Dear colleague,

In the model of an oxidising trench corner that I set out below, stress retards the growth and the growth produces the stress. The rate $v$ therefore obeys an implicit law, $v=v_0\exp(-sv)$, with positive constants $v_0$ and $s$. Its solution is $v=W(sv_0)/s$, where $W$ is the Lambert function. Alternating between a stress calculation and a rate calculation converges to this solution locally and geometrically if and only if $sv_0<e$. With a relaxation factor $w$ the condition becomes $0<w<2/(1+W)$, and the best choice is $w=1/(1+W)$. I derive these statements by two methods, say what each assumes, and evaluate them for a convex corner of radius 20 nm at 950~$^\circ$C.

\section*{The corner and the iteration}

Take the corner to be a sector of a rigid silicon cylinder of radius $a$, covered by oxide of thickness $d$, so that the outer radius is $b=a+d$. The oxide flows radially, as it would on a complete cylinder, with no motion along the axis. It is an incompressible Newtonian fluid of constant viscosity $\eta$, without inertia, and its outer surface is free of traction. Tensile stress counts as positive. The radii are held fixed while the rate for one time step is found.

Let $v$ be the volume of oxide made per unit time and unit area of interface, and let $\alpha<1$ be the volume of silicon consumed per unit volume of oxide. The interface recedes into the silicon at the speed $\alpha v$, so the oxide next to it moves outward at $(1-\alpha)v$. Incompressibility then fixes the radial velocity at radius $r$ as $u=C/r$, with $C=(1-\alpha)va$. With $p$ the pressure, the stresses are
\begin{equation}
\sigma_{rr}=-p+2\eta\frac{du}{dr}=-p-\frac{2\eta C}{r^2},\qquad
\sigma_{\theta\theta}=-p+2\eta\frac{u}{r}=-p+\frac{2\eta C}{r^2}.
\end{equation}
In the radial force balance, $d\sigma_{rr}/dr+(\sigma_{rr}-\sigma_{\theta\theta})/r=0$, the viscous terms cancel, so $p$ is uniform. The condition $\sigma_{rr}(b)=0$ gives $p=-2\eta C/b^2$. The compressive normal stress on the interface, $P=-\sigma_{rr}(a)$, is thus proportional to the rate:
\begin{equation}\label{eq:stress}
P=\frac{2\eta(1-\alpha)}{a}\left(1-\frac{a^2}{b^2}\right)v .
\end{equation}

Take the growth to be limited by the interface reaction, at a fixed oxidant concentration, and let the stress raise the reaction barrier by $PV_a$, with a positive activation volume $V_a$. At temperature $T$ the rate is then $v=v_0\exp(-PV_a/k_BT)$, where $v_0$ is the rate without stress and $k_B$ is Boltzmann's constant. The quantities $\eta$, $\alpha$, $V_a$ and $v_0$ are assumed parameters of the model. Inserting \eqref{eq:stress} gives
\begin{equation}\label{eq:law}
v=v_0e^{-sv},\qquad
s=\frac{2\eta(1-\alpha)V_a}{a\,k_BT}\left(1-\frac{a^2}{b^2}\right).
\end{equation}
I use the pure numbers $x=sv_0$ and $y=sv=PV_a/k_BT$, in which the law reads
\begin{equation}\label{eq:scaled}
y=xe^{-y},\qquad x>0 .
\end{equation}

The solver takes a trial rate, computes its stress from \eqref{eq:stress}, evaluates the rate belonging to that stress, and mixes the new rate with the old one in the proportions $w$ and $1-w$. In scaled form,
\begin{equation}\label{eq:iter}
y_{n+1}=(1-w)\,y_n+w\,xe^{-y_n}.
\end{equation}
The factor $w$ is a real constant, and $w=1$ is the plain iteration. Write $\delta_n$ for the difference between $y_n$ and the solution. I call the convergence locally geometric if there are constants $K$ and $q<1$ such that $|\delta_n|\le Kq^n|\delta_0|$ for every start close enough to the solution. I call the solution repelling if it lies in an interval that every sequence started there with $\delta_0\ne0$ must leave.

\section*{First route: inversion and the recurrence for the error}

The right side of \eqref{eq:scaled} is positive, so any real solution is positive. Multiplication by $e^y$ turns the equation into
\begin{equation}
ye^y=x .
\end{equation}
For $y\ge0$ the left side has the positive derivative $(1+y)e^y$ and rises from zero to infinity, so it takes the value $x$ once. The inverse of this function is, by definition, the principal branch of the Lambert function. Writing $W$ for $W(x)$, we have $y=W$, or
\begin{equation}\label{eq:rate}
v=\frac{W(sv_0)}{s}=v_0e^{-W}.
\end{equation}

Now put $y_n=W+\delta_n$ in \eqref{eq:iter} and use $xe^{-W}=W$. The terms without $\delta_n$ cancel, and for errors of any size
\begin{equation}\label{eq:error}
\delta_{n+1}=(1-w)\,\delta_n+wW\left(e^{-\delta_n}-1\right).
\end{equation}
Expansion of the exponential gives
\begin{equation}\label{eq:lambda}
\delta_{n+1}=\lambda\,\delta_n+\tfrac12 wW\delta_n^2+O(\delta_n^3),\qquad
\lambda=1-w(1+W).
\end{equation}
The ratio $\delta_{n+1}/\delta_n$ therefore tends to the multiplier $\lambda$ as $\delta_n\to0$, and there are three cases.

If $|\lambda|<1$, choose $q$ between $|\lambda|$ and 1. On a small enough interval centred on the solution, $|\delta_{n+1}|\le q|\delta_n|$; the iterate stays in that interval, and induction gives $|\delta_n|\le q^n|\delta_0|$. If $|\lambda|>1$, the error grows on a small enough interval by at least a fixed factor greater than 1 at each step, so the solution is repelling. If $|\lambda|=1$, the ratio of successive error magnitudes tends to 1 along any sequence that approaches the solution, which excludes a geometric bound.

Local geometric convergence is thus equivalent to $-1<1-w(1+W)<1$, that is, to
\begin{equation}\label{eq:window}
0<w<\frac{2}{1+W}.
\end{equation}
For the plain iteration $\lambda=-W$, so small errors alternate in sign and the condition is $W<1$. Since $W(x)$ is increasing and $W(e)=1$, this means
\begin{equation}\label{eq:threshold}
sv_0<e .
\end{equation}

At $sv_0=e$ the plain iteration still converges locally, but more slowly than any geometric sequence. There \eqref{eq:error} becomes $\delta_{n+1}=e^{-\delta_n}-1$, and two steps give
\begin{equation}
\delta_{n+2}=\exp\left(1-e^{-\delta_n}\right)-1=\delta_n-\tfrac16\delta_n^3+O(\delta_n^4).
\end{equation}
A small error therefore shrinks, and $1/\delta_n^2$ increases by an amount tending to $1/3$ every two steps. Hence $|\delta_n|$ behaves as $\sqrt{6/n}$ for large $n$.

The optimal factor is the one that makes $|\lambda|$ smallest. The multiplier vanishes at
\begin{equation}\label{eq:opt}
w_{\mathrm{opt}}=\frac{1}{1+W},
\end{equation}
the midpoint of the interval \eqref{eq:window}. For this factor $1-w$ and $wW$ both equal $W/(1+W)$, and \eqref{eq:error} reduces to
\begin{equation}\label{eq:quadratic}
\delta_{n+1}=\frac{W}{1+W}\left(e^{-\delta_n}-1+\delta_n\right).
\end{equation}
The bracket is nonnegative for every real $\delta_n$, because the exponential lies above its tangent. For $\delta_n>0$ it is smaller than both $\delta_n$ and $\delta_n^2/2$. After the first step the error is therefore nonnegative, and each further step multiplies it by no more than $W/(1+W)$. The optimally relaxed iteration thus converges from every real start, and it does so quadratically, with $\delta_{n+1}/\delta_n^2\to W/[2(1+W)]$.

\section*{Second route: a convex potential and its minimum}

Start again from \eqref{eq:scaled} and \eqref{eq:iter}, and define
\begin{equation}\label{eq:phi}
\Phi(y)=\tfrac12y^2+xe^{-y},\qquad
R(y)=\Phi'(y)=y-xe^{-y},\qquad
\Phi''(y)=1+xe^{-y}.
\end{equation}
The slope $R$ is the residual of the rate law. Since $\Phi''\ge1$ on the whole real line, $\Phi$ is strictly convex and grows without bound in both directions. It has a single stationary point $y_*$, its minimum, and this is the unique solution of \eqref{eq:scaled}.

To find $y_*$ as a function of $x$, use Lagrange's inversion theorem. If $\varphi$ is analytic at zero and $\varphi(0)\ne0$, the solution of $y=x\varphi(y)$ that vanishes at $x=0$ is a power series in $x$. Its $k$th coefficient is the derivative of order $k-1$ of $\varphi^k$ at zero, divided by $k!$. Here $\varphi^k=e^{-ky}$, whose derivative of that order at zero is $(-k)^{k-1}$, so
\begin{equation}\label{eq:series}
y_*=\sum_{k=1}^{\infty}\frac{(-k)^{k-1}}{k!}\,x^k
=x-x^2+\tfrac32x^3-\tfrac83x^4+\dots
\end{equation}
The ratio of the magnitudes of successive coefficients is $(1+1/k)^{k-1}$, which tends to $e$, so the radius of convergence is $1/e$.

The series \eqref{eq:series} is the known Maclaurin series of the principal Lambert function, which is analytic at every $x\ge0$. The minimum $y_*(x)$ is also analytic at every $x\ge0$, by the analytic implicit function theorem, because $\partial R/\partial y=\Phi''$ does not vanish. Two analytic functions on an interval that agree on a part of it of nonzero length agree throughout. Hence $y_*=W(x)$ for all $x\ge0$, including values beyond the radius of convergence, and $v=W(sv_0)/s$. The curvature of the potential at its minimum is
\begin{equation}\label{eq:kappa}
\kappa=\Phi''(y_*)=1+xe^{-y_*}=1+W .
\end{equation}

In terms of the potential, the iteration \eqref{eq:iter} is a step against the slope:
\begin{equation}
y_{n+1}=y_n-wR_n,\qquad R_n=R(y_n).
\end{equation}
Measure progress by the height above the minimum, $D_n=\Phi(y_n)-\Phi(y_*)$, which is positive for $y_n\ne y_*$. Taylor's theorem with Lagrange's remainder, taken about the current iterate, gives for a step of any length
\begin{equation}\label{eq:drop}
D_{n+1}-D_n=-wR_n^2+\tfrac12w^2R_n^2\,\Phi''(\xi_n),
\end{equation}
with $\xi_n$ between $y_n$ and $y_{n+1}$.

Next, relate the squared slope to the height. The functions $R^2$ and $\Phi-\Phi(y_*)$ both vanish at $y_*$, and their derivatives are $2R\Phi''$ and $R$. Cauchy's mean value theorem therefore gives
\begin{equation}\label{eq:cauchy}
R_n^2=2\,\Phi''(\zeta_n)\,D_n ,
\end{equation}
with $\zeta_n$ between $y_*$ and $y_n$. Substitution in \eqref{eq:drop} yields the fraction of the height that survives one step:
\begin{equation}\label{eq:ratio}
\frac{D_{n+1}}{D_n}=1-w\,\Phi''(\zeta_n)\left[2-w\,\Phi''(\xi_n)\right].
\end{equation}
As $y_n$ approaches the minimum, so do $y_{n+1}$, $\xi_n$ and $\zeta_n$, and this fraction tends to
\begin{equation}\label{eq:Q}
Q=1-w\kappa\,(2-w\kappa).
\end{equation}

By convexity, the points at which the height is below a given level form an interval, and these intervals shrink to $y_*$ as the level goes to zero. If $Q<1$, there is such an interval on which each step multiplies the height by at most a fixed number below 1. The iterate cannot leave this interval, and the height falls geometrically. On a bounded interval the height lies between two positive multiples of $\delta_n^2$, so the error falls geometrically as well. If $Q>1$, the height grows by at least a fixed factor greater than 1 until the iterate leaves a small interval of this kind, and the solution is repelling. If $Q=1$, the ratio of successive heights tends to 1 along any approach to the minimum, and the convergence cannot be geometric.

The condition $Q<1$ says that $w\kappa(2-w\kappa)>0$, or $0<w\kappa<2$. With \eqref{eq:kappa} this is $0<w<2/(1+W)$. The plain iteration meets it if $\kappa<2$, that is, if the minimum lies to the left of $y=1$. That is so when the slope at $y=1$ is positive, and $R(1)=1-x/e$ gives the condition $sv_0<e$.

The fraction of the height removed near the minimum, $w\kappa(2-w\kappa)$, is a parabola in $w$. It is greatest at $w=1/\kappa=1/(1+W)$, where it equals 1 and $Q=0$. This completes the second derivation of \eqref{eq:rate}, \eqref{eq:window}, \eqref{eq:threshold} and \eqref{eq:opt}. The two routes also agree on the speed of convergence: $Q=(1-w\kappa)^2=\lambda^2$, and the height is quadratic in a small error.

Equation \eqref{eq:ratio} further gives a condition that needs neither the value of $W$ nor a close start. For $0<w\le1$ and $y_0\ge0$ all iterates are nonnegative, so both curvatures in \eqref{eq:ratio} lie between 1 and $1+x$. If in addition $w<2/(1+x)$, then at every step
\begin{equation}\label{eq:global}
\frac{D_{n+1}}{D_n}\le1-w\left[2-w(1+x)\right]<1 ,
\end{equation}
and the iteration converges from every nonnegative start. Also, $\Phi''\ge1$ implies $|\delta_n|\le|R_n|$. For $w>0$ you can therefore bound the error of an iterate by $|y_{n+1}-y_n|/w$ without knowing the solution.

\section*{What each route assumes}

Both routes take a single unknown rate, constants $s$ and $v_0$ that are positive and unchanged during the iteration, and a fixed factor $w$. The mechanics enters through the proportionality \eqref{eq:stress}, which rests on radial flow, constant viscosity, incompressibility and a free outer surface. The chemistry enters through the exponential dependence on $P$ at fixed oxidant concentration. The result is the instantaneous rate at the given radii $a$ and $b$, and the convergence statements concern the iteration within one time step.

The first route takes $W$ as the inverse of $ye^y$ and needs the monotonicity of that function to make the inverse unique. Its local criterion uses the derivative of the iteration map at the solution, and so presupposes a close start. Its two further results, the slow convergence at $sv_0=e$ and the convergence of \eqref{eq:quadratic} from every start, use the exponential form of \eqref{eq:error} beyond the linear term.

The second route obtains the rate from analyticity: it uses Lagrange's theorem, the implicit function theorem, the identity theorem and the known series of $W$. Its local convergence argument uses none of these, and requires instead a potential whose curvature is continuous and bounded below by a positive number. That argument therefore holds for any law $y=f(y)$ with $f$ continuously differentiable and nonincreasing on the real line. One sets $\Phi'=y-f(y)$, and \eqref{eq:Q} follows with $\kappa=1-f'(y_*)$. The bound \eqref{eq:global} needs an upper limit on the curvature as well. At $Q=1$ this route excludes geometric convergence and leaves slower convergence undecided.

\section*{The plain iteration beyond the threshold}

For $w=1$ the iterates lie between 0 and $x$ from the second step on. The map $y\mapsto xe^{-y}$ is decreasing, so applying it twice gives an increasing map. The even and the odd iterates therefore form two monotone bounded sequences, whose limits are mapped into each other. If the limits coincide, they equal $W$. If they differ, call them $y_+$ and $y_-$, with $y_+-y_-=2h>0$.

Dividing $y_+=xe^{-y_-}$ by $y_-=xe^{-y_+}$ gives $y_+/y_-=e^{2h}$. The difference and the ratio fix both values, and $\ln x=\ln y_++y_-$ then fixes $h$:
\begin{equation}\label{eq:cycle}
y_\pm=\frac{h\,e^{\pm h}}{\sinh h},\qquad
\ln x=\ln\frac{h}{\sinh h}+h\coth h .
\end{equation}
The last expression tends to 1 as $h\to0$, has the positive derivative $1/h-h/\sinh^2h$, and grows as $\ln 2h$ for large $h$. There is thus one such pair for $x>e$ and none for $x\le e$. For $x\le e$ the plain iteration consequently converges from every start. For $x>e$ the solution repels, and since the map is one-to-one, a sequence started elsewhere cannot land on it. Such a sequence tends to an alternation between $y_+$ and $y_-$.

\section*{Numbers for the corner}

Take $a=20$ nm, an oxide thickness $d=10$ nm and a temperature of 950~$^\circ$C, so that $T=1223.15$ K. For the model I assume a viscosity $\eta=10^{13}$ Pa\,s, an activation volume $V_a=0.05$ nm$^3$, a volume ratio $\alpha=0.45$ and a stress-free rate $v_0=0.01$ nm/s. The values that follow belong to this model.

Equation \eqref{eq:law} gives $s=905$ s/nm, so $sv_0=9.05$ and $W=1.68$. The corner grows at $v=0.00186$ nm/s, which is the fraction $0.186$ of the stress-free rate, under a normal stress $P=568$ MPa. Since $sv_0>e$, the solution repels the plain iteration. By \eqref{eq:cycle}, with $h=4.52$, the ratio $v_n/v_0$ ends up alternating between $0.99892$ and $0.00012$.

Relaxation gives local geometric convergence for $0<w<0.746$, and the optimum is $w_{\mathrm{opt}}=0.373$. The sufficient condition \eqref{eq:global} for every nonnegative start is $0<w<0.199$. The choice $w=1/2$ lies inside the local interval and has the multiplier $\lambda=-0.341$. The table lists $v_n/v_0=y_n/x$ from \eqref{eq:iter}, starting at the stress-free rate, $y_0=x$; the solution is $v/v_0=0.18595$.

\begin{center}
\begin{tabular}{cccc}
\hline
$n$ & $w=1$ & $w=1/2$ & $w=w_{\mathrm{opt}}$ \\
\hline
1 & $0.00012$ & $0.50006$ & $0.62723$ \\
2 & $0.99894$ & $0.25545$ & $0.39466$ \\
3 & $0.00012$ & $0.17731$ & $0.25802$ \\
4 & $0.99892$ & $0.18919$ & $0.19794$ \\
5 & $0.00012$ & $0.18488$ & $0.18634$ \\
6 & $0.99892$ & $0.18632$ & $0.18595$ \\
\hline
\end{tabular}
\end{center}

At fixed thickness both $1/a$ and $1-a^2/(a+d)^2$ decrease as $a$ grows, so $s$ decreases and tends to zero for a flat surface. With the parameters above, $sv_0=e$ at $a=41.8$ nm. The plain iteration converges geometrically on corners of larger radius and alternates on corners of smaller radius.

The plot below shows the local limit $2/(1+W)$, the optimum $1/(1+W)$ and the sufficient bound for every nonnegative start, the smaller of 1 and $2/(1+x)$, against the radius $a$, with $d=10$ nm and the other parameters held fixed. The local limit crosses $w=1$ at $a=41.8$ nm, so sharper corners need $w<1$, while the optimum approaches the plain iteration as the surface flattens. On sharp corners the sufficient bound lies well below the local limit and even below the optimum, which nevertheless converges from every start.

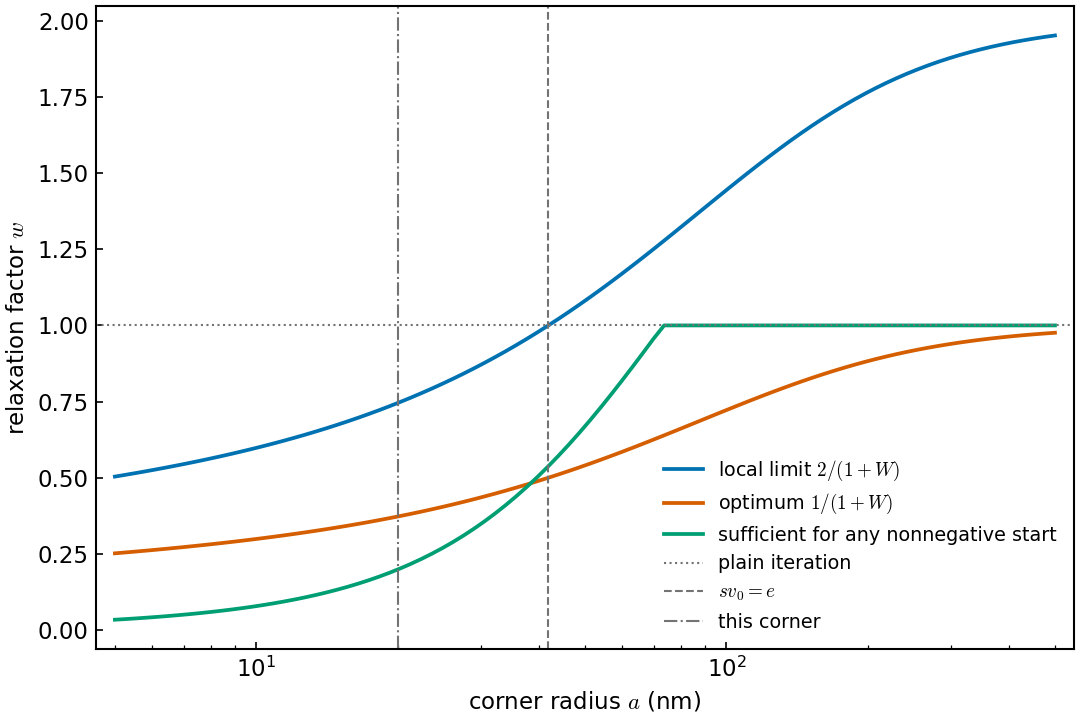

Differentiating $\ln W+W=\ln(sv_0)$ and using $v=W/s$ gives the response of the rate to the parameters:
\begin{equation}
\frac{\partial\ln v}{\partial\ln v_0}=\frac{1}{1+W},\qquad
\frac{\partial\ln v}{\partial\ln s}=-\frac{W}{1+W}.
\end{equation}
The first of these equals the optimal relaxation factor. The second, which is $-0.627$ for this corner, is also the logarithmic sensitivity to $\eta$ and to $V_a$, because $s$ is proportional to each.

Finally, $v_0$ is the model's rate on a flat surface, and \eqref{eq:rate} gives $W=\ln(v_0/v)$. If you supply the instantaneous rates on the flat and on the corner, their ratio fixes $W$ without separate values of $\eta$ and $V_a$. Within the model, the plain iteration converges geometrically if and only if the corner grows at more than $1/e$ of the flat rate, and the optimal factor is $1/[1+\ln(v_0/v)]$.

With best wishes